## Office hours: where did the factor of two go?

**Lecturer.** The first attempt below is wrong, and we label it so. Conventions first. Frequencies are in energy units, electron energies $\varepsilon$ count from the chemical potential, and $\beta=1/k_BT$. The occupations are $N=1/(e^{\beta W}-1)$ and $f(\varepsilon)=1/(e^{\beta\varepsilon}+1)$.

The system is a model of n-doped graphene: a Dirac cone whose chemical potential lies an assumed $\mu=$ 0.4 eV above the Dirac point, and a dispersionless E$_{2g}$ phonon of assumed energy $W=$ 196 meV. The sum over $\mathbf q$ includes final bands and phonon branches, and the coupling is modelled by

$$\sum_{\mathbf q}|g|^2F(\varepsilon_{\mathbf k+\mathbf q})=\lambda\int d\varepsilon\,|\varepsilon+\mu|\,F(\varepsilon),$$

with an assumed $\lambda=$ 0.01.

### The attempt (wrong)

**Student.** I take an electron at $\varepsilon_{\mathbf k}=$ 0.3 eV and $T=$ 300 K.

> **WRONG**
> 1. The on-shell self-energy gives $|\mathrm{Im}\,\Sigma|=$ 15.6 meV.
> 2. The propagator decays as $e^{-|\mathrm{Im}\,\Sigma|t/\hbar}$.
> 3. Hence $1/\tau=|\mathrm{Im}\,\Sigma|/\hbar$ and $\tau=$ 42.3 fs.

### The symptom

**Lecturer.** Check it against the golden rule. With $\varepsilon=\varepsilon_{\mathbf k+\mathbf q}$ and $f=f(\varepsilon)$, the rates out of and into $\mathbf k$ are

$$\Gamma_{\rm out}=\frac{2\pi}{\hbar}\sum_{\mathbf q}|g|^2(1-f)\big[(N+1)\,\delta(\varepsilon_{\mathbf k}-\varepsilon-W)+N\,\delta(\varepsilon_{\mathbf k}-\varepsilon+W)\big],$$

$$\Gamma_{\rm in}=\frac{2\pi}{\hbar}\sum_{\mathbf q}|g|^2f\big[N\,\delta(\varepsilon_{\mathbf k}-\varepsilon-W)+(N+1)\,\delta(\varepsilon_{\mathbf k}-\varepsilon+W)\big].$$

Here $\hbar(\Gamma_{\rm out}+\Gamma_{\rm in})=$ 31.2 meV, twice your value.

**Student.** Why add the rate in? My electron is leaving.

**Lecturer.** Because $\tau$ describes how the occupation $p$ of the state relaxes. With the other occupations held fixed,

$$\dot p=-\Gamma_{\rm out}\,p+\Gamma_{\rm in}(1-p),$$

so a deviation from the stationary value decays at the rate $\Gamma_{\rm out}+\Gamma_{\rm in}$.

### The faulty line

**Student.** Then perhaps line 1 lost a factor of two.

**Lecturer.** Line 3 did. Line 2 describes an amplitude, while $1/\tau$ belongs to a probability, the amplitude squared. But let us derive line 1 as well, so that you need not trust it.

### The mended derivation

**Lecturer.** Take $G_0(i\omega_j)=1/(i\omega_j-\varepsilon)$ and

$$D_0(i\nu_m)=-\frac{2W}{\nu_m^2+W^2}=\frac{1}{i\nu_m-W}-\frac{1}{i\nu_m+W},$$

with $\omega_j=(2j+1)\pi/\beta$ and $\nu_m=2\pi m/\beta$. The Fan–Migdal term is

$$\Sigma(\mathbf k,i\omega_j)=-\frac1\beta\sum_{\mathbf q,m}|g|^2\,G_0(i\omega_j+i\nu_m)\,D_0(i\nu_m).$$

Set $F(z)=-D_0(z)/(i\omega_j+z-\varepsilon)$ and $n_B(z)=1/(e^{\beta z}-1)$, which has residue $1/\beta$ at each $i\nu_m$. Since $F$ falls as $|z|^{-3}$ and $n_B$ stays bounded on large circles passing between its poles, all residues of $n_BF$ add to zero. The frequency sum is therefore minus the residues at the poles of $F$:

- $z=W$ contributes $\dfrac{N}{i\omega_j-\varepsilon+W}$.
- $z=-W$, with $n_B(-W)=-(N+1)$, contributes $\dfrac{N+1}{i\omega_j-\varepsilon-W}$.
- $z=\varepsilon-i\omega_j$, with $n_B=-f$, contributes $\dfrac{f}{i\omega_j-\varepsilon+W}-\dfrac{f}{i\omega_j-\varepsilon-W}$.

Together,

$$\Sigma=\sum_{\mathbf q}|g|^2\left[\frac{N+1-f}{i\omega_j-\varepsilon-W}+\frac{N+f}{i\omega_j-\varepsilon+W}\right].$$

**Student.** The golden rule has products such as $(N+1)(1-f)$. Yours has $N+1-f$.

**Lecturer.** Add the rates in and out:

$$(N+1)(1-f)+Nf=N+1-f,\qquad N(1-f)+(N+1)f=N+f.$$

Now continue $i\omega_j\to\varepsilon_{\mathbf k}+i0^+$. Each denominator yields $-\pi$ times a delta function:

$$|\mathrm{Im}\,\Sigma|=\pi\sum_{\mathbf q}|g|^2\big[(N+1-f)\,\delta(\varepsilon_{\mathbf k}-\varepsilon-W)+(N+f)\,\delta(\varepsilon_{\mathbf k}-\varepsilon+W)\big].$$

The prefactor is $\pi$, where the golden rule has $2\pi/\hbar$. Hence

$$\frac1\tau=\Gamma_{\rm out}+\Gamma_{\rm in}=\frac{2|\mathrm{Im}\,\Sigma|}{\hbar}.$$

**Student.** And the propagator agrees?

**Lecturer.** Yes. With $\Sigma$ held at its on-shell value, $|G^R(t)|^2\propto e^{-2|\mathrm{Im}\,\Sigma|t/\hbar}$. The spectral function is then a Lorentzian of half width $|\mathrm{Im}\,\Sigma|$ and full width at half maximum $2|\mathrm{Im}\,\Sigma|$.

### The size of the error

**Student.** So for my electron?

**Lecturer.** In the model the delta functions give

$$|\mathrm{Im}\,\Sigma|=\pi\lambda\big\{|\varepsilon_{\mathbf k}-W+\mu|\,[N+1-f(\varepsilon_{\mathbf k}-W)]+|\varepsilon_{\mathbf k}+W+\mu|\,[N+f(\varepsilon_{\mathbf k}+W)]\big\}.$$

| | Wrong | Mended |
|---|---|---|
| $\hbar/\tau$ (meV) | 15.6 | 31.2 |
| $\tau$ (fs) | 42.3 | 21.1 |

Your lifetime is too long by 21.1 fs. The times depend on the assumed $\lambda$; the factor of 2 between them does not.

The plot below shows both versions of $\hbar/\tau$ against the electron energy, with $T=$ 300 K, $\mu=$ 0.4 eV, $W=$ 196 meV and $\lambda=$ 0.01 held fixed. Both are small near the chemical potential and rise steeply about one phonon energy $W$ to either side of it. The mended curve is twice the wrong one at every energy, not only at the one you chose.

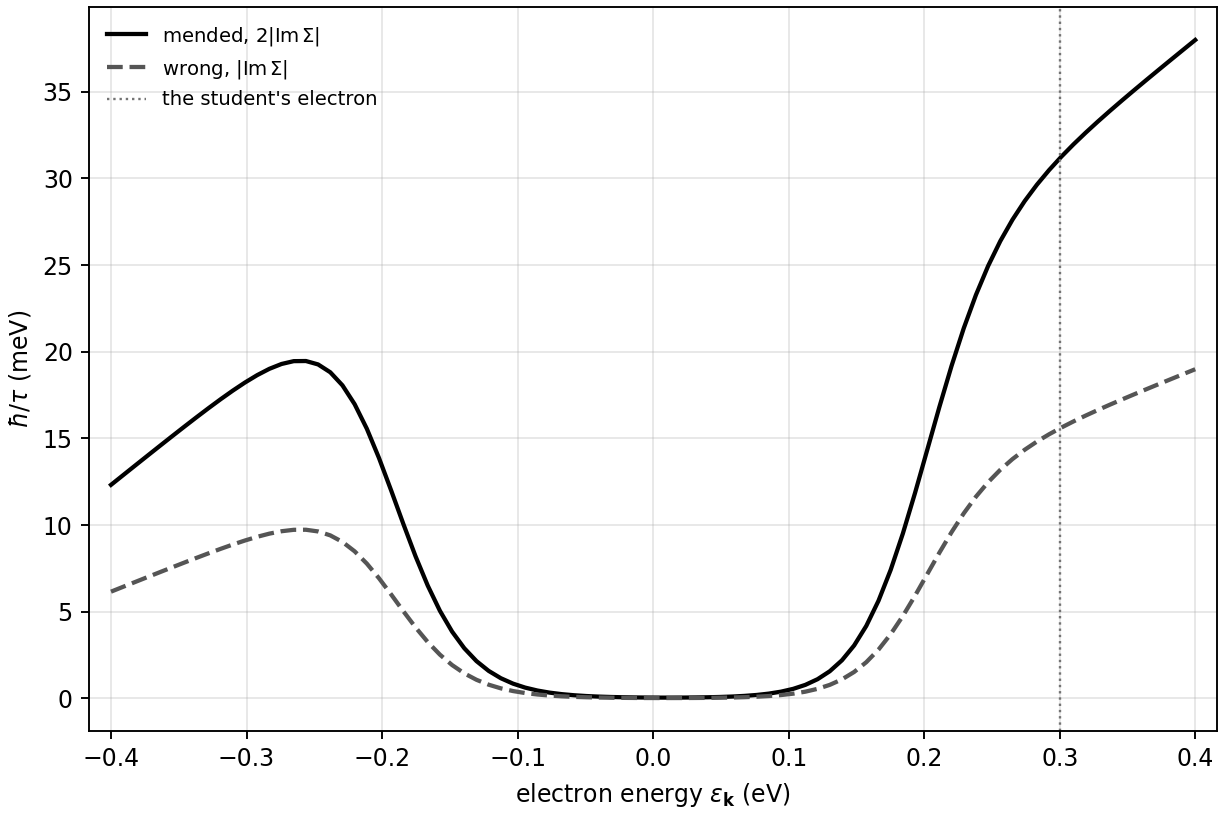

